# Saturation of the wet-oxidation advantage of SiGe

Steam oxidises Si and Si$_{0.9}$Ge$_{0.1}$ side by side at 800 °C, starting from bare surfaces. Suppose that germanium speeds up the interface reaction and changes nothing else. The alloy then gains a thickness lead over silicon, and this lead levels off: the thickness ratio falls towards 1, while the thickness difference rises towards a constant. A model with a single unknown concentration shows both limits in closed form.

## Premises

The subscript $S$ denotes silicon and $G$ the alloy. For both:

- The oxide is SiO$_2$ of thickness $x$; the germanium stays in the semiconductor.
- The concentration of dissolved water at the outer oxide surface is fixed at $C_0$.
- Water crosses the oxide with diffusivity $D$, and its flux is the same at every depth (quasi-steady state).
- The interface consumes water at the rate $kC_i$ per area, where $C_i$ is the water concentration there and $k$ is constant in time.
- A unit volume of oxide takes up $N$ water molecules, two per SiO$_2$ unit.

The two materials differ in $k$ alone, with $k_G>k_S$.

## One unknown, one growth law

The flux $J$ that crosses the oxide equals the flux consumed at the interface:

$$J=\frac{D(C_0-C_i)}{x}=kC_i .$$

Solving for $C_i$ gives

$$C_i=\frac{C_0}{1+kx/D},\qquad J=\frac{C_0}{x/D+1/k}.$$

The diffusion resistance $x/D$ grows with the oxide, whereas the reaction resistance $1/k$ stays fixed. With $N\,dx/dt=J$ and the definitions

$$A=\frac{2D}{k},\qquad B=\frac{2DC_0}{N},$$

the growth rate is $dx/dt=B/(2x+A)$. Integration from $x=0$ at $t=0$ yields

$$x^2+Ax=Bt,\qquad x=\frac{\sqrt{A^2+4Bt}-A}{2}.$$

The parabolic constant $B$ does not contain $k$, so it is common to both materials. The constant $A$ does contain it, so $A_G<A_S$.

## Both limits from one relation

Let $r=x_G/x_S$ be the thickness ratio at equal time. Both oxides satisfy the growth law with the same $Bt$, hence

$$r^2x_S^2+A_Gr\,x_S=x_S^2+A_Sx_S .$$

Division by $x_S>0$ gives

$$(r^2-1)\,x_S=A_S-rA_G .$$

For $r\le1$ the left side is zero or negative and the right side is positive. For $r\ge A_S/A_G$ the left side is positive and the right side is zero or negative. Therefore $1<r<A_S/A_G$ at every finite time $t>0$, and

$$x_S=\frac{A_S-rA_G}{r^2-1}.$$

On this interval the numerator falls and the denominator rises with $r$, so a thicker silicon oxide means a smaller ratio. The difference $\Delta=x_G-x_S=(r-1)x_S$ follows at once:

$$\Delta=\frac{A_S-rA_G}{r+1}.$$

It rises as $r$ falls. The two ends of the process are:

- **Start**, $x_S\to0$: $r\to A_S/A_G=k_G/k_S$ and $\Delta\to0$.
- **Late times**, $x_S\to\infty$: $r\to1$ and

$$\Delta\to\Delta_\infty=\frac{A_S-A_G}{2}=\frac{D}{k_S}-\frac{D}{k_G}.$$

The length $D/k$ is the oxide thickness whose diffusion resistance equals the reaction resistance. The limiting lead is thus the difference between two such equivalent thicknesses.

## Numbers for a model pair

The following parameters are assumed, so the results belong to the model pair and are not measured properties of the two materials:

- $D$ = 1.6 × 10⁻¹⁰ cm²/s
- $C_0$ = 3 × 10¹⁹ cm⁻³
- $N$ = 4.5 × 10²² cm⁻³
- $k_S$ = 10⁻⁶ cm/s
- $k_G$ = 2 × 10⁻⁶ cm/s

They give $B$ = 21.3 nm²/s, $A_S$ = 3200 nm and $A_G$ = 1600 nm. The ratio starts at 2, and the limiting difference is 800 nm.

| Time (h) | $x_S$ (nm) | $x_G$ (nm) | $r$ | $\Delta$ (nm) |
|---|---|---|---|---|
| 1 | 23.8 | 46.6 | 1.96 | 22.8 |
| 10 | 224.3 | 386.6 | 1.72 | 162.3 |
| 100 | 1600 | 2084 | 1.30 | 484 |
| 1000 | 7308 | 8000 | 1.09 | 692 |
| 10000 | 26159 | 26924 | 1.03 | 765 |

After 1 h the difference is 2.85 percent of its limit; after 10000 h it is 95.7 percent. The long times extend the model calculation to display the approach to the limit.

The passage from the start to late times, derived above from one relation, is plotted for the model pair as the ratio $r$ and the scaled difference $\Delta/\Delta_\infty$ against time, with $A_S$ = 3200 nm, $A_G$ = 1600 nm and $B$ = 21.3 nm²/s held fixed. The ratio falls from near 2 towards 1, while the scaled difference rises from near 0 towards the same line from below.

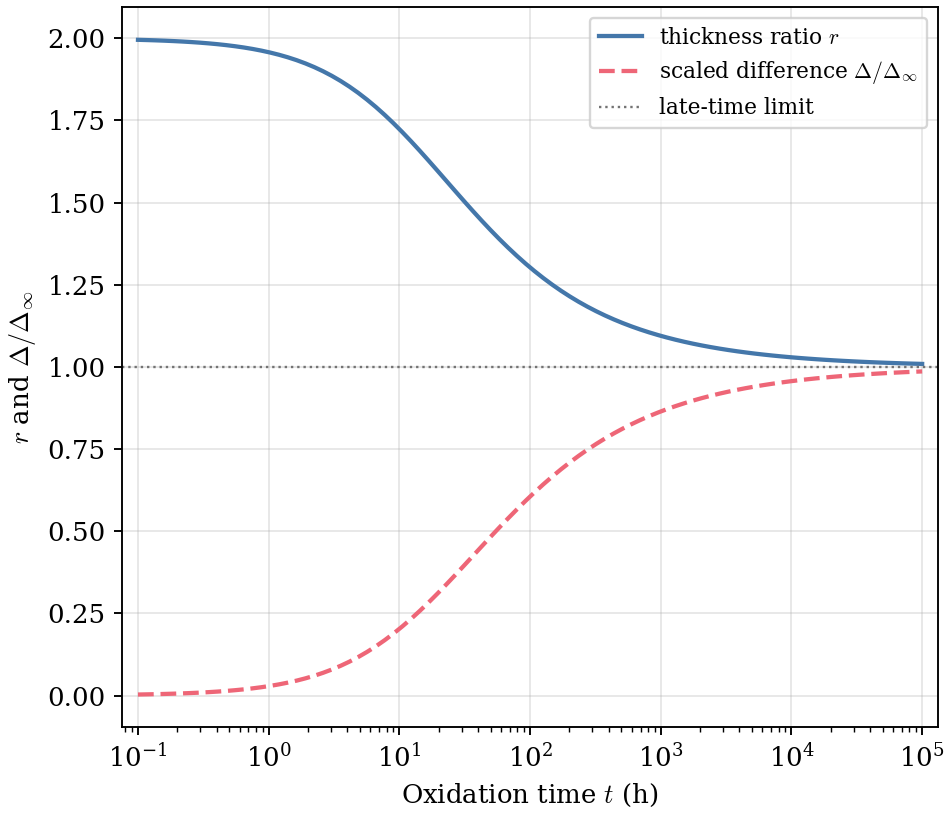

## When is a chosen lead reached?

Solving the expression for $\Delta$ for the ratio gives

$$r=\frac{A_S-\Delta}{A_G+\Delta}.$$

Since $x_S=\Delta/(r-1)$, the silicon oxide thickness at which the lead equals $\Delta$ is

$$x_S=\frac{\Delta\,(A_G+\Delta)}{A_S-A_G-2\Delta}.$$

The denominator vanishes at $\Delta=\Delta_\infty$. The limit is therefore approached from below and is not reached at any finite thickness.

**Worked example.** Take half the limiting lead, $\Delta$ = 400 nm. The formulas give $x_S$ = 1000 nm and $x_G$ = 1400 nm, a ratio of 1.40. The growth law gives the time

$$t=\frac{x_S^2+A_Sx_S}{B},$$

which is 54.7 h.

## Comparison with the general statement

The derivation of the two limits used the growth law, a common $B$, bare initial surfaces and $A_G<A_S$. It did not use the particular form $A=2D/k$. The general statement is therefore

$$\frac{x_G}{x_S}:\ \frac{A_S}{A_G}\longrightarrow1,\qquad x_G-x_S:\ 0\longrightarrow\frac{A_S-A_G}{2}.$$

Two extensions show which parts depend on which premise.

**Transfer from the gas.** Let the outer surface concentration $C_s$ now adjust itself, with the supply flux $J=h_g(C^*-C_s)$. Here $C^*$ is the dissolved concentration in equilibrium with the steam, and $h_g$ is a transfer coefficient common to both materials. Three resistances now add:

$$J=\frac{C^*}{x/D+1/k+1/h_g},\qquad A=2D\left(\frac1k+\frac1{h_g}\right),\qquad B=\frac{2DC^*}{N}.$$

The common term $1/h_g$ lowers the initial ratio below $k_G/k_S$, but it cancels from $A_S-A_G$. With an assumed $h_g$ of 10⁻⁵ cm/s the initial ratio changes from 2 to 1.83, while the limiting difference stays at 800 nm.

**A common initial oxide.** If both surfaces start with the same oxide thickness $x_0>0$, the growth law becomes

$$\left(x+\frac A2\right)^2=Bt+\left(x_0+\frac A2\right)^2 .$$

At late times $x+A/2-\sqrt{Bt}\to0$ for each material, so the difference again tends to $(A_S-A_G)/2$. The ratio, however, now starts at 1. The initial value $A_S/A_G$ requires bare surfaces; the limiting difference does not.